## Problem: recovering the mean barrier of a patchy Pd/GaN contact

A model Pd/GaN Schottky contact on a native GaN substrate consists of many small patches with different barriers. The barriers, weighted by area, follow a Gaussian distribution with unknown mean $\phi_m$ and an assumed standard deviation $s=$ 0.04 eV. The following made-up readings give the saturation current density $J_s$, the total saturation current divided by the total contact area.

| Reading | $T$ (K) | $J_s$ (A/cm²) |
|---|---|---|
| 1 | 300 | 1.23 × 10⁻¹⁰ |
| 2 | 350 | 3.06 × 10⁻⁸ |
| 3 | 400 | 2.05 × 10⁻⁶ |

**Find**

1. the mean barrier $\phi_m$ and the Richardson constant $A^*$, from readings 1 and 3;
2. the apparent barrier $\phi_{ap}$ at 300 K;
3. the barrier and Richardson constant that an uncorrected plot of the same two readings would give.

Use reading 2 as a check.

**Premises and conventions.** Barriers are energies, $k$ is the Boltzmann constant, and $\beta=1/(kT)$. The patches conduct in parallel, without influencing one another, by thermionic emission. They share one $A^*$. The quantities $\phi_m$, $s$ and $A^*$ do not depend on temperature or bias, and series resistance is zero.

## Step 1: Add the patch currents

A patch with barrier $\phi$ has the saturation current density $A^*T^2e^{-\beta\phi}$. All patches see the same voltage, so their currents add, and $J_s$ is the area-weighted average

$$J_s=A^*T^2\int_{-\infty}^{\infty}\frac{e^{-(\phi-\phi_m)^2/(2s^2)}}{s\sqrt{2\pi}}\,e^{-\beta\phi}\,d\phi .$$

The lower limit includes negative barriers; Step 5 computes their contribution.

> **Pause and predict.** Low and high barriers are equally common about $\phi_m$. Will the average current be that of a uniform contact with barrier $\phi_m$, or larger?

It is larger. The exponential is convex, so a patch below the mean adds more current than its mirror image above the mean removes. To find by how much, complete the square:

$$-\frac{(\phi-\phi_m)^2}{2s^2}-\beta\phi=-\frac{(\phi-\phi_m+\beta s^2)^2}{2s^2}-\beta\phi_m+\frac{\beta^2s^2}{2}.$$

The exponential of the first term on the right, divided by $s\sqrt{2\pi}$, is a normalised Gaussian centred at $\phi_m-\beta s^2$, and its integral is 1. Hence

$$J_s=A^*T^2\exp\!\left(-\frac{\phi_m}{kT}+\frac{s^2}{2k^2T^2}\right).$$

The apparent barrier is defined by $J_s=A^*T^2e^{-\phi_{ap}/(kT)}$, with the same $A^*$. Comparing exponents gives

$$\boxed{\phi_{ap}=\phi_m-\frac{s^2}{2kT}}$$

The unit is that of energy, because $s^2$ has the unit eV² and $kT$ has the unit eV.

## Step 2: Straighten the Richardson plot

A logarithm needs a dimensionless argument, so take $A_0=1\ \mathrm{A\,cm^{-2}\,K^{-2}}$ and define

$$y=\ln\frac{J_s}{A_0T^2}=\ln\frac{A^*}{A_0}-\beta\phi_m+\frac{s^2\beta^2}{2}.$$

> **Pause and predict.** Against $1/T$, this is a parabola. What must be subtracted to leave a straight line?

Subtract the quadratic term:

$$Y=y-\frac{s^2}{2k^2T^2}=\ln\frac{A^*}{A_0}-\frac{\phi_m}{k}\,\frac1T .$$

The slope against $1/T$ is $-\phi_m/k$, and the intercept at $1/T=0$ is $\ln(A^*/A_0)$. Plotted against $\beta$, the same line has slope $-\phi_m$.

## Step 3: Put in the readings

| Reading | $\beta$ (1/eV) | $y$ | $s^2\beta^2/2$ | $Y$ |
|---|---|---|---|---|
| 1 | 38.682 | -34.2264 | 1.1970 | -35.4234 |
| 2 | 33.156 | -29.0181 | 0.8794 | -29.8976 |
| 3 | 29.011 | -25.0806 | 0.6733 | -25.7539 |

The last three columns are dimensionless. Readings 1 and 3 give

$$\phi_m=-\frac{Y_1-Y_3}{\beta_1-\beta_3}.$$

The numerator $Y_1-Y_3$ is -9.6695, and the denominator is 9.6704 eV⁻¹. Therefore **$\phi_m=$ 1.00 eV**. The slope against $1/T$ is −1.160 × 10⁴ K.

The intercept follows from reading 1:

$$A^*=A_0\,e^{Y_1+\beta_1\phi_m},$$

so **$A^*=$ 25.9 A cm⁻² K⁻²**.

> **Pause and predict.** Will the apparent barrier rise or fall when the contact is heated?

It rises, because the reduction $s^2/(2kT)$ shrinks as $T$ grows. At 300 K the reduction is 30.9 meV, which gives **$\phi_{ap}=$ 0.969 eV**. At 400 K the apparent barrier is 0.977 eV.

## Step 4: See what the uncorrected plot reports

Now draw a straight line through the uncorrected points $y_1$ and $y_3$.

> **Pause and predict.** Will its slope give $\phi_m$, $\phi_{ap}$ at 300 K, or something else?

The straight line that agrees with $\beta^2$ at both $\beta_1$ and $\beta_3$ is $(\beta_1+\beta_3)\beta-\beta_1\beta_3$. Replacing $\beta^2$ in $y$ by this line gives the barrier $\phi_R$ and the Richardson constant $A_R$ of the uncorrected plot:

$$\phi_R=\phi_m-\frac{s^2}{2}(\beta_1+\beta_3),\qquad A_R=A^*\exp\!\left(-\frac{s^2\beta_1\beta_3}{2}\right).$$

The numbers are **$\phi_R=$ 0.946 eV** and **$A_R=$ 10.6 A cm⁻² K⁻²**. The slope therefore gives a barrier below both $\phi_m$ and $\phi_{ap}$ at 300 K, and the intercept gives less than half of $A^*$.

The reason is that $\phi_{ap}$ itself changes with temperature. Since $\ln[J_s/(A^*T^2)]=-\beta\phi_{ap}$, the local slope gives

$$-\frac{dy}{d\beta}=\phi_{ap}+\beta\frac{d\phi_{ap}}{d\beta}=\phi_m-\frac{s^2}{kT}.$$

The local slope thus contains twice the reduction that enters $\phi_{ap}$. The completed square in Step 1 shows the same energy as the centre of the current-weighted barrier distribution.

The plot below shows these barriers against temperature for $s=$ 0.04 eV and $\phi_m=$ 1.00 eV, continued below the temperatures of the readings. On cooling, the local slope falls away from $\phi_m$ twice as far as $\phi_{ap}$ does. It crosses the value $\phi_R$ of the uncorrected plot between 300 K and 400 K, the temperatures of the two readings used.

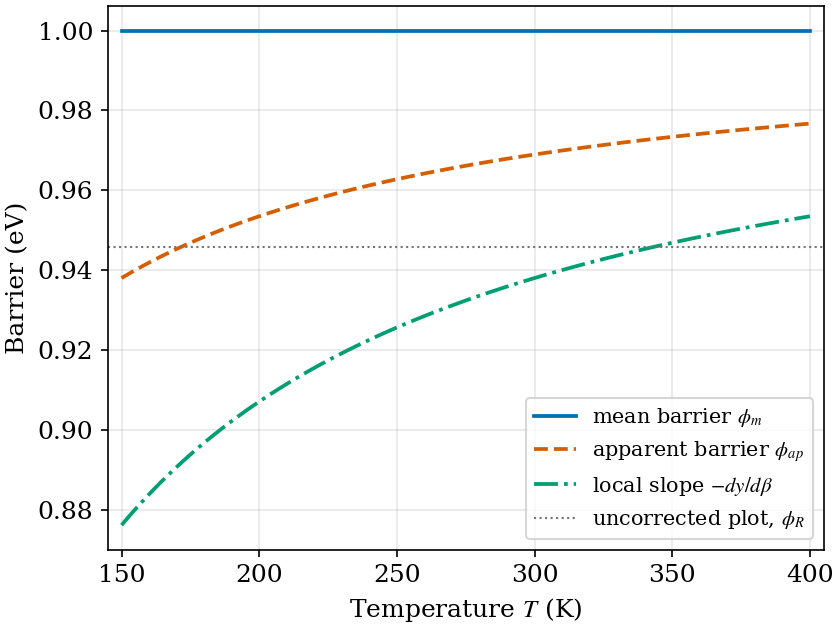

## Step 5: Check the answer

**Straightness.** Reading 2 was not used in the fit.

> **Pause and predict.** Should the uncorrected point $y_2$ lie above or below the line through $y_1$ and $y_3$?

It should lie below, because the parabola in $\beta$ opens upward. Subtracting the line of Step 4 from the parabola gives the expected deviation

$$\delta=\frac{s^2}{2}(\beta_2-\beta_1)(\beta_2-\beta_3),$$

which equals −0.0183. The readings give −0.0179 before correction and 4.2 × 10⁻⁴ after it. The correction thus reduces the size of the deviation by more than a factor of ten.

**Negative barriers.** By Step 1, the current-weighted distribution is a Gaussian with standard deviation $s$ and centre $\phi_m-s^2/(kT)$. Patches with $\phi<0$ therefore carry the current fraction

$$f=\frac12\,\mathrm{erfc}\!\left(\frac{\phi_m-s^2/(kT)}{\sqrt2\,s}\right).$$

Of the three temperatures, 300 K puts the centre lowest and makes $f$ largest. Even there the centre lies 23.5 standard deviations above zero, and $f=$ 6.6 × 10⁻¹²². Extending the integral to negative barriers leaves the printed results unchanged.

## Answer

| Quantity | Value |
|---|---|
| Mean barrier $\phi_m$ | 1.00 eV |
| Richardson constant $A^*$ | 25.9 A cm⁻² K⁻² |
| Apparent barrier $\phi_{ap}$ at 300 K | 0.969 eV |
| Uncorrected plot, $\phi_R$ | 0.946 eV |
| Uncorrected plot, $A_R$ | 10.6 A cm⁻² K⁻² |

These values describe the model contact defined by the made-up readings and the assumed $s$.